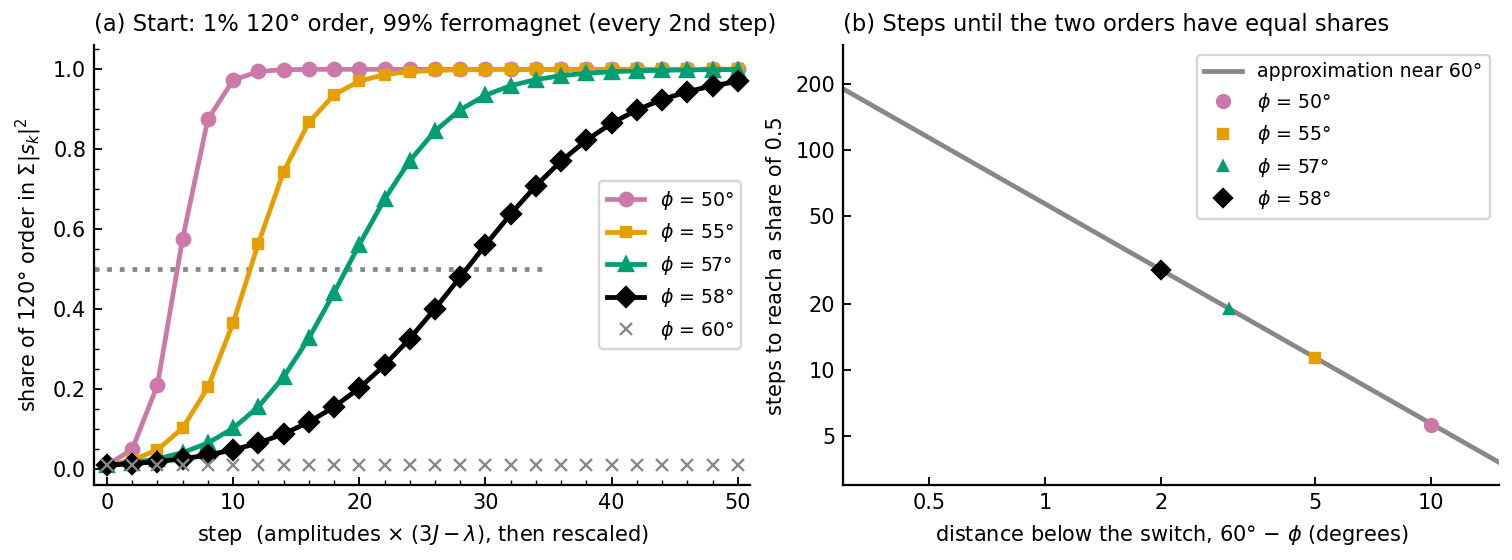

A computer searches for the lowest-energy pattern of classical spins on a triangular lattice. It starts from a mixture of two patterns: 120° order, in which neighbouring spins point 120° apart, and a ferromagnet, in which all spins are parallel. The angle $\phi$ is a setting of the model that decides which pattern has the lower energy; at 60° they tie.

In each step, the amplitude $s_k$ of each pattern is multiplied by $3J-\lambda$, where $\lambda$ is that pattern's energy coefficient and $J$ sets the energy scale. Lower energy means a larger multiplier. All amplitudes are then rescaled together to keep $\Sigma|s_k|^2$ fixed. The steps belong to the search; they are not moments in time.

**Question.** The search is run again at $\phi = 59°$, now starting with only 0.01% 120° order and 99.99% ferromagnet. Roughly how many steps pass before the two shares are equal?

- **A.** 57
- **B.** 114
- **C.** 228
- **D.** 5700

**Answer: B.**

Start from the height of the black diamond in panel (b). Two changes separate that run from the new one.

*The distance to 60° is halved.* Compare the orange square with the pink circle: half the distance costs twice the steps. The grey line continues this rule towards 60°. Close to the tie, the two multipliers differ by an amount proportional to the distance, so each step favours the 120° order half as strongly when the distance is halved. This doubles the diamond's value.

*The start is a hundred times smaller.* Each step multiplies the ratio of the two shares by the same factor. The old start, 1:99, needed a total growth of 99 to reach 1:1. The new start, 1:9999, needs 9999, which is almost $99 \times 99$. That is the old journey made twice, so the number of steps doubles again.

The teal curve in panel (a) shows the same multiplication at work: it needs about as many steps to climb from one half to 99% as it did from 1% to one half.

**Why the others fail**

- **A** includes only one of the two doublings. Either the smaller distance or the smaller start has been left out.
- **C** makes the steps grow as $1/\text{distance}^2$. The pink circle would then lie four times lower than the orange square, and the line in panel (b) would be twice as steep.
- **D** assumes that a hundredfold smaller start takes a hundred times as many steps. Under repeated multiplication, a hundredfold deficit adds a fixed number of steps for a given $\phi$. Another hundredfold cut, to 0.0001%, would add about 57 more at 59°.